# Symmetry-mode amplitude from superlattice intensity, and parametric Landau refinement

## Conventions and statement

**Coordinates.** Positions are fractional coordinates of the primitive parent cell: $\mathbf n$ is a lattice vector, and atom $j$ sits at $\mathbf r_j$ with scattering factor $f_j$. The scattering vector $\mathbf H=(h,k,l)$ is given in the reciprocal basis, with phase factor $e^{2\pi i\mathbf H\cdot\mathbf r}$, and $\mathbf K$ is a parent reciprocal-lattice vector. A homogeneous strain deforms the bases and leaves these components unchanged. Structure factors are counted per parent cell.

**What "zone boundary" has to mean.** The wave vector $\mathbf q$ is such that $2\mathbf q$ is a reciprocal-lattice vector and $\mathbf q$ is not. Then $s_{\mathbf n}=e^{2\pi i\mathbf q\cdot\mathbf n}$ is $+1$ in half of the cells and $-1$ in the others. The frozen mode displaces atom $j$ of cell $\mathbf n$ by $s_{\mathbf n}Q\,\mathbf e_j$, with fixed real vectors $\mathbf e_j$ that also fix the normalisation of the dimensionless amplitude $Q$. The cell doubles, with parent reflections at $\mathbf H=\mathbf K$ and superlattice reflections at $\mathbf H=\mathbf K+\mathbf q$.

**What a powder line measures.** Scattering is kinematic, the crystallites are randomly oriented, and each domain diffracts as a large crystal with uniform $Q$. After division by the Lorentz, polarisation and absorption factors, a line has the integrated intensity $I=S\sum|F(\mathbf H)|^2$. The sum runs over the reflections in the line, and the scale $S$ is common to one pattern.

**The result.** The structure factors are

$$F(\mathbf K+\mathbf q)=F_1Q+O(Q^3),\qquad F_1=2\pi i\sum_j f_j\,(\mathbf H\cdot\mathbf e_j)\,e^{2\pi i\mathbf H\cdot\mathbf r_j},\qquad F(\mathbf K)=F_0+O(Q^2), \tag{1}$$

where $F_0$ belongs to the undistorted parent. For a line with $F_1\neq0$, and with $S$ and $F_1$ independent of temperature, the leading term of the intensity and the spontaneous strain $\varepsilon$ follow the same function of $t=T_c-T>0$:

$$I_{\rm super}=SQ^2\sum|F_1|^2,\qquad \varepsilon=\eta\,Q^2,\qquad Q^2\propto\begin{cases}t&\text{2-4 potential},\\ t^{1/2}&\text{tricritical potential}.\end{cases} \tag{2}$$

Here $\varepsilon$ and the constant $\eta$ have six Voigt components, and the crystal is free of stress.

## Route A: lattice sum and minimisation

**Sum first, expand afterwards.** For a block of $N$ parent cells made of whole doubled cells, put $x_j=2\pi Q\,\mathbf H\cdot\mathbf e_j$. Then

$$F(\mathbf H)=\frac1N\sum_{\mathbf n}e^{2\pi i\mathbf H\cdot\mathbf n}\sum_j f_j\,e^{2\pi i\mathbf H\cdot\mathbf r_j}\,e^{is_{\mathbf n}x_j}.$$

Because $s_{\mathbf n}=\pm1$, the last factor equals $\cos x_j+is_{\mathbf n}\sin x_j$. At a parent reflection $e^{2\pi i\mathbf H\cdot\mathbf n}=1$, and the sine term cancels since $\sum s_{\mathbf n}=0$. At a superlattice reflection $e^{2\pi i\mathbf H\cdot\mathbf n}=s_{\mathbf n}$, so the cosine term cancels and the sine term survives through $s_{\mathbf n}^2=1$:

$$F(\mathbf K+\mathbf q)=i\sum_j f_j\sin x_j\;e^{2\pi i\mathbf H\cdot\mathbf r_j},\qquad F(\mathbf K)=\sum_j f_j\cos x_j\;e^{2\pi i\mathbf K\cdot\mathbf r_j}. \tag{3}$$

**What the remainders are.** Replacing $\sin x_j$ by $x_j$ gives $F_1Q$. Since $|\sin x-x|\le|x|^3/6$, the error is at most $\frac16\sum_j|f_j||x_j|^3$. The expansion parameter is therefore $2\pi Q\,\mathbf H\cdot\mathbf e_j$, which grows with the indices. The cosine gives

$$F(\mathbf K)=F_0-2\pi^2Q^2\sum_j f_j(\mathbf K\cdot\mathbf e_j)^2e^{2\pi i\mathbf K\cdot\mathbf r_j}+O(Q^4).$$

This proves (1). Squaring gives the intensity in (2), with a remainder of order $Q^4$. By (3) the intensities are even in $Q$, so they determine $|Q|$.

**Why the strain couples to the square.** The states $Q$ and $-Q$ are one crystal shifted by a lattice vector. They have the same energy at the same strain, which excludes odd powers of $Q$ and a term $\varepsilon Q$. Take the excess free energy per volume to be

$$\Phi=-\tfrac12atQ^2+\tfrac14bQ^4+\tfrac16cQ^6+Q^2\,g\cdot\varepsilon+\tfrac12\,\varepsilon\cdot C\varepsilon. \tag{4}$$

The coefficients are constants, $a>0$, the stiffness matrix $C$ is positive definite, and $\varepsilon$ is measured from the parent lattice at the same temperature. With $\eta=-C^{-1}g$, the last two terms become

$$\tfrac12(\varepsilon-\eta Q^2)\cdot C(\varepsilon-\eta Q^2)-\tfrac12\,(g\cdot C^{-1}g)\,Q^4 .$$

The minimum over strain lies at $\varepsilon=\eta Q^2$, the second statement of (2).

**Which quartic coefficient vanishes at the tricritical point.** With the strain relaxed and $y=Q^2$,

$$\Phi=-\tfrac12aty+\tfrac14uy^2+\tfrac16cy^3,\qquad u=b-2\,g\cdot C^{-1}g. \tag{5}$$

Strain coupling lowers the quartic coefficient from $b$ to $u$. The 2-4 potential has $u>0$ and $c=0$. The tricritical potential has $u=0$ and $c>0$, so it has $b>0$ whenever $g\neq0$.

**Choosing the root.** Let $u\ge0$ and $c\ge0$, not both zero. For $t\le0$ no term of (5) is negative, and $Q=0$. For $t>0$ the function is convex in $y$ and falls at $y=0$, so its minimum is the positive root of $at=uy+cy^2$. For $c>0$ this is

$$Q^2=\frac{\sqrt{u^2+4act}-u}{2c}=\sqrt{\frac ac}\left(\sqrt{t+t_\times}-\sqrt{t_\times}\right),\qquad t_\times=\frac{u^2}{4ac}. \tag{6}$$

The limit $c\to0$ gives $Q^2=at/u$, and $u=0$ gives $Q^2=(at/c)^{1/2}$. This completes (2).

## Route B: translation symmetry and thermodynamic scaling

**The selection rule needs no atoms.** Let $\rho(\mathbf x;Q)$ be the scattering density per unit fractional volume, smooth in $Q$. Define the order parameter by its behaviour under parent translations:

$$\rho(\mathbf x+\mathbf n;Q)=\rho(\mathbf x;s_{\mathbf n}Q).$$

The structure factor is an integral over the doubled cell $D$:

$$F(\mathbf H;Q)=\tfrac12\int_D\rho(\mathbf x;Q)\,e^{2\pi i\mathbf H\cdot\mathbf x}\,d^3x.$$

For both classes of reflection the integrand has the periodicity of the doubled lattice, so a shift of the integration variable leaves the integral unchanged. Shifting by a vector $\mathbf n$ with $s_{\mathbf n}=-1$ gives

$$F(\mathbf H;Q)=e^{2\pi i\mathbf H\cdot\mathbf n}\,F(\mathbf H;-Q). \tag{7}$$

The prefactor is $+1$ at $\mathbf K$ and $-1$ at $\mathbf K+\mathbf q$. Parent amplitudes are thus even in $Q$ and superlattice amplitudes are odd. Taylor's theorem then gives the orders stated in (1).

**The coefficient comes from a conservation law.** Let a change of $Q$ move scattering density without creating any. There is then a periodic current $\mathbf J$ with $\partial\rho/\partial Q=-\nabla\cdot\mathbf J$. In an integration by parts the surface terms cancel by periodicity, leaving

$$\frac{\partial F}{\partial Q}=2\pi i\,\mathbf H\cdot\tfrac12\int_D\mathbf J\,e^{2\pi i\mathbf H\cdot\mathbf x}\,d^3x.$$

A superlattice reflection therefore measures the component of the transformed current along $\mathbf H$.

Now suppose that, to first order in $Q$, each atom carries its density $\rho_j$ rigidly. At $Q=0$,

$$\mathbf J=\sum_{\mathbf n,j}s_{\mathbf n}\,\mathbf e_j\,\rho_j(\mathbf x-\mathbf n-\mathbf r_j).$$

The integral over $D$ unfolds into integrals over all space for the atoms of two parent cells, and the transform of $\rho_j$ is $f_j$. At $\mathbf H=\mathbf K+\mathbf q$ each cell has the weight $s_{\mathbf n}e^{2\pi i\mathbf H\cdot\mathbf n}=1$, so the two cells cancel the factor $\frac12$. The derivative at $Q=0$ is $F_1$ of (1), and its squared modulus gives the intensity in (2).

**Strain as a derivative with respect to stress.** Work at fixed stress $\sigma$, positive in tension, so that the strain is $-\partial G/\partial\sigma$ for a Gibbs energy $G$ per volume. Translation symmetry makes $G$ even in $Q$. Assume that stress acts on the mode by shifting the transition temperature to $T_c+\kappa\cdot\sigma$. With $\tau=t+\kappa\cdot\sigma$, the equilibrium excess over the parent phase is

$$\hat G(\tau,u,c)=\min_Q\left[-\tfrac12a\tau Q^2+\tfrac14uQ^4+\tfrac16cQ^6\right],$$

where $a>0$, $u\ge0$ and $c\ge0$ are constants, with $u$ and $c$ not both zero. By the envelope theorem, the derivative of the minimum with respect to a parameter is the explicit derivative taken at the minimiser:

$$\frac{\partial\hat G}{\partial\tau}=-\tfrac12aQ^2,\qquad\frac{\partial\hat G}{\partial u}=\tfrac14Q^4,\qquad\frac{\partial\hat G}{\partial c}=\tfrac16Q^6. \tag{8}$$

The spontaneous strain is then

$$\varepsilon=-\frac{\partial\hat G}{\partial\sigma}=\tfrac12a\kappa\,Q^2,$$

which is the strain law of (2) with $\eta=a\kappa/2$.

**The exponents without solving for the minimum.** Replacing the dummy variable $Q^2$ by $\mu Q^2$, with $\mu>0$, leaves the minimum value unchanged. Multiplying the bracket by $\nu>0$ multiplies that value by $\nu$. Together,

$$\hat G(\nu\mu\tau,\ \nu\mu^2u,\ \nu\mu^3c)=\nu\,\hat G(\tau,u,c). \tag{9}$$

For $c=0$, choose $\nu=\mu^{-2}$ to keep $u$ fixed. Dividing $\tau$ by $\mu$ then divides $\hat G$ by $\mu^2$, so $\hat G\propto\tau^2$ for $\tau>0$. For $u=0$, choose $\nu=\mu^{-3}$ to keep $c$ fixed. Dividing $\tau$ by $\mu^2$ then divides $\hat G$ by $\mu^3$, so $\hat G\propto\tau^{3/2}$. The first relation of (8) lowers each power by one. At zero stress this gives $Q^2\propto t$ and $Q^2\propto t^{1/2}$, completing (2).

**The case between the limits.** Differentiate (9) with respect to $\mu$ at $\mu=\nu=1$:

$$\tau\frac{\partial\hat G}{\partial\tau}+2u\frac{\partial\hat G}{\partial u}+3c\frac{\partial\hat G}{\partial c}=0.$$

For $\tau>0$ the bracket is negative at small $Q$, so the minimiser is nonzero. Inserting (8) and dividing by $Q^2/2$ gives $a\tau=uQ^2+cQ^4$. At zero stress,

$$T=T_c-P_1Q^2-P_2Q^4,\qquad P_1=\frac ua,\qquad P_2=\frac ca. \tag{10}$$

This is the inverse of (6), with $t_\times=P_1^2/(4P_2)$.

## What each route assumes

**Shared premises.** Both routes use kinematic scattering, a wave vector with $2\mathbf q$ in the reciprocal lattice, and one real amplitude with a fixed displacement pattern. For a degenerate mode, this fixes the direction of the order parameter. Both take $Q$ to be uniform and in equilibrium. The exponents rest on a polynomial free energy whose quadratic coefficient is linear in $T$ and whose other coefficients are constant.

**Route A.** The atoms are rigid at every $Q$, their displacements are linear in $Q$, and each $f_j$, including its Debye–Waller factor, is the same in all cells. These premises give the closed forms (3) and a bound on the remainder. If $f_j$ varies smoothly with the scattering angle, the strain changes it at order $Q^2$, which falls within the remainders of (1). The thermodynamic step assumes linear elasticity and the coupling in (4). The law $\varepsilon=\eta Q^2$ is obtained before $Q(T)$, so the leading-order proportionality of intensity and strain is independent of $a$, $b$ and $c$.

**Route B.** The parity rule (7) needs the translation law, and the orders in (1) need smoothness as well. They therefore hold with deformable atoms and with secondary displacements of order $Q^2$ that have the parent periodicity. Rigidity enters at first order, to identify $F_1$. The thermodynamic step uses no elastic constants. It assumes a linear shift of $T_c$ with stress, and coefficients $a$, $u$ and $c$ that are independent of stress.

**Where they meet.** Add $-\sigma\cdot\varepsilon$ to (4) and minimise over strain. The strain terms become $-\frac12(\sigma-gQ^2)\cdot C^{-1}(\sigma-gQ^2)$. Their cross term is the shift assumed in Route B, with $\kappa=-2C^{-1}g/a$. Hence $a\kappa/2=-C^{-1}g$, and the two values of $\eta$ agree.

## From the result to a parametric refinement

**What "near-tricritical" means.** Equation (6) has the local exponent

$$m=\frac{d\ln Q^2}{d\ln t}=\frac12\left(1+\sqrt{\frac{t_\times}{t+t_\times}}\right). \tag{11}$$

For $t_\times>0$ it falls from 1 at $t\ll t_\times$ to $\frac12$ at $t\gg t_\times$. A single power law fitted to such a curve thus has an exponent that depends on the temperature window.

**The other side of the tricritical point.** For $u<0$ and $c>0$, write (5) as

$$\Phi=\frac{cy}{6}\left(y+\frac{3u}{4c}\right)^2-\frac y2\left(at+\frac{3u^2}{16c}\right).$$

The equilibrium $Q^2$ jumps from zero to $-3u/(4c)$ at $T=T_c+3u^2/(16ac)$. Below that temperature it follows the first form of (6).

**Which parameters become global.** For patterns $p$ at temperatures $T_p$, with counts $Y_{pi}$ of variance $v_{pi}$, a parametric refinement minimises

$$\chi^2=\sum_{p,i}\frac{\left[Y_{pi}-Y_i^{\rm calc}\big(Q(T_p),\varepsilon(T_p)\big)\right]^2}{v_{pi}}.$$

Equation (6) supplies $Q(T_p)$, equation (3) the intensities, and $\varepsilon=\eta Q^2$ the line positions. For a tetragonal distortion of a cubic parent, the three values $Q$, $\varepsilon_1$, $\varepsilon_3$ of every pattern are replaced by five constants: $T_c$, $P_1$, $P_2$, $\eta_1$ and $\eta_3$. The parent lattice parameter as a function of temperature, the scales, the backgrounds and the line shapes remain further parameters.

**What the patterns can determine.** Equation (10) is linear in $T_c$, $P_1$ and $P_2$. Three patterns with distinct nonzero $Q^2$ give a nonzero Vandermonde determinant and fix all three. Multiplying $\Phi$ by a positive constant changes none of the five constants, so stress-free patterns leave the energy scale undetermined.

## A model perovskite dielectric

**The mode.** Take a model gate or memory oxide $AB\mathrm O_3$ with a cubic parent cell. Atom $B$ is at the origin, $A$ at $(\frac12,\frac12,\frac12)$, and oxygen at $(\frac12,0,0)$, $(0,\frac12,0)$ and $(0,0,\frac12)$. Let $\mathbf q=(\frac12,\frac12,\frac12)$. Give the first two oxygen atoms $\mathbf e=(0,1,0)$ and $\mathbf e=(-1,0,0)$, and leave the other atoms at rest. Neighbouring octahedra then turn in opposite senses about the third axis, by an angle $\varphi$ with $\tan\varphi=2Q$. For half-odd indices, (3) gives

$$F=if_{\rm O}\left[\sin(2\pi Qk)\,e^{i\pi h}-\sin(2\pi Qh)\,e^{i\pi k}\right].$$

**The cubic multiplicity cannot be used as a common factor.** Of the 24 reflections $\{\frac32\frac12\frac12\}$, the eight with $|l|=\frac32$ vanish. The other 16 have $|F|=f_{\rm O}|\sin\pi Q+\sin3\pi Q|$. With $f_\Sigma=f_A+f_B+3f_{\rm O}$, the parent group $\{200\}$ has two reflections with $F_{002}=f_\Sigma$ and four with $F_{200}=f_\Sigma-f_{\rm O}(1-\cos4\pi Q)$.

**The amplitude from one ratio.** Take constant positive scattering factors. The scale $S$ cancels from the ratio of the superlattice line to the whole $\{200\}$ group:

$$R=\frac{16f_{\rm O}^2(\sin\pi Q+\sin3\pi Q)^2}{4F_{200}^2+2f_\Sigma^2}=\frac{128\pi^2f_{\rm O}^2}{3f_\Sigma^2}\,Q^2\left[1+\pi^2Q^2\left(\frac{32f_{\rm O}}{3f_\Sigma}-\frac73\right)+O(Q^4)\right]. \tag{12}$$

The term $-\frac73$ comes from the cubic part of the superlattice amplitude, and its partner from the quadratic change of the parent line. For $0<Q<\frac16$ the numerator rises and the denominator falls, so $R$ fixes $|Q|$ uniquely in that range. To leading order,

$$|Q|=\frac{f_\Sigma}{\pi f_{\rm O}}\sqrt{\frac{3R}{128}}. \tag{13}$$

**The same amplitude from a splitting.** At fixed wavelength, Bragg's law gives $\delta(2\theta)=-2\tan\theta\;\delta d/d$ for a spacing $d$. To first order in the strain,

$$\Delta=2\theta_{200}-2\theta_{002}=2\tan\theta\,(\eta_3-\eta_1)\,Q^2.$$

**Numbers for the model.** The following parameters are assumed:

- $T_c$ = 200 K, $P_1$ = 2.0 × 10⁴ K and $P_2$ = 1.0 × 10⁸ K, which give $t_\times$ = 1.0 K;
- $\eta_3-\eta_1$ = 3;
- $f_A:f_B:f_{\rm O}$ = 2 : 1 : 1;
- a constant parent lattice parameter of 4 Å.

At a wavelength of 2 Å, equations (6), (11) and the closed form of (12) give these values.

| $T$ (K) | $Q$ | $\varphi$ (°) | $R$ | $\Delta$ (°) | $\Delta/R$ (°) | $m$ |
|---|---|---|---|---|---|---|
| 199 | 0.00644 | 0.737 | 4.84 × 10⁻⁴ | 0.00822 | 16.97 | 0.854 |
| 190 | 0.0152 | 1.74 | 0.00271 | 0.0460 | 16.99 | 0.651 |
| 150 | 0.0248 | 2.84 | 0.00716 | 0.122 | 17.03 | 0.570 |
| 100 | 0.0301 | 3.44 | 0.0105 | 0.180 | 17.06 | 0.550 |

Across the table $R$ grows by a factor of 21.7, while $\Delta/R$ stays within one per cent of its limit of 16.97° at $Q\to0$. At 100 K the ratio $R$ lies 0.51 % below its leading term.

The ratio $R$ is plotted against $t$ on logarithmic axes for the assumed parameters, together with its leading term for the 2-4 limit $Q^2=t/P_1$ and for the tricritical limit $Q^2=(t/P_2)^{1/2}$. It follows the first line well below $t_\times$ = 1.0 K and approaches the second only slowly above it. The four splittings of the table, divided by 16.97°, fall on the same curve, as (2) requires.

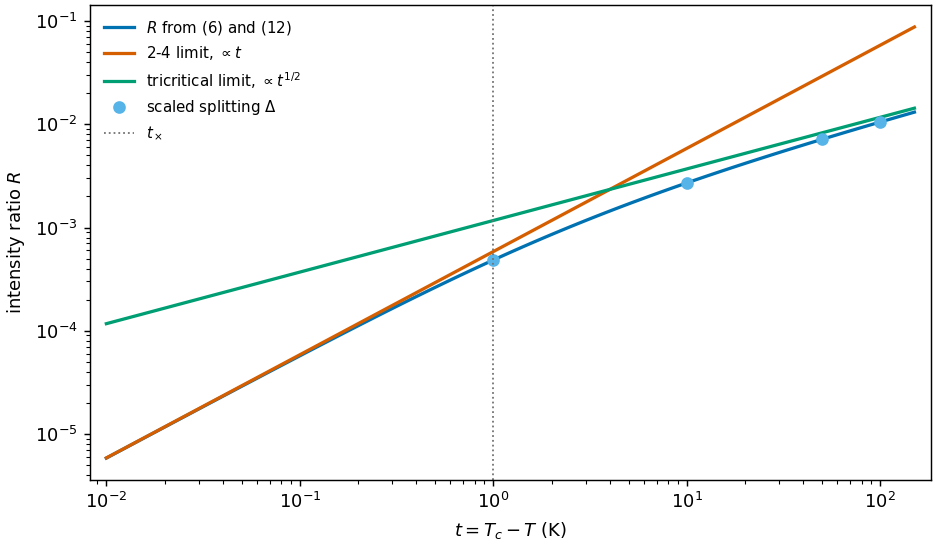

**Closing the loop.** Treat the unrounded values of $R$ at 199, 190 and 100 K as readings. Inverting the closed form of (12) and solving (10) returns the assumed $T_c$, $P_1$ and $P_2$. Using the leading-order formula (13) instead gives $T_c$ = 199.99 K, $P_1$ = 1.97 × 10⁴ K and $P_2$ = 1.01 × 10⁸ K. In either case three constants then fix the ratio $R$ at every temperature of the model, and the one further constant $\eta_3-\eta_1$ fixes the splitting.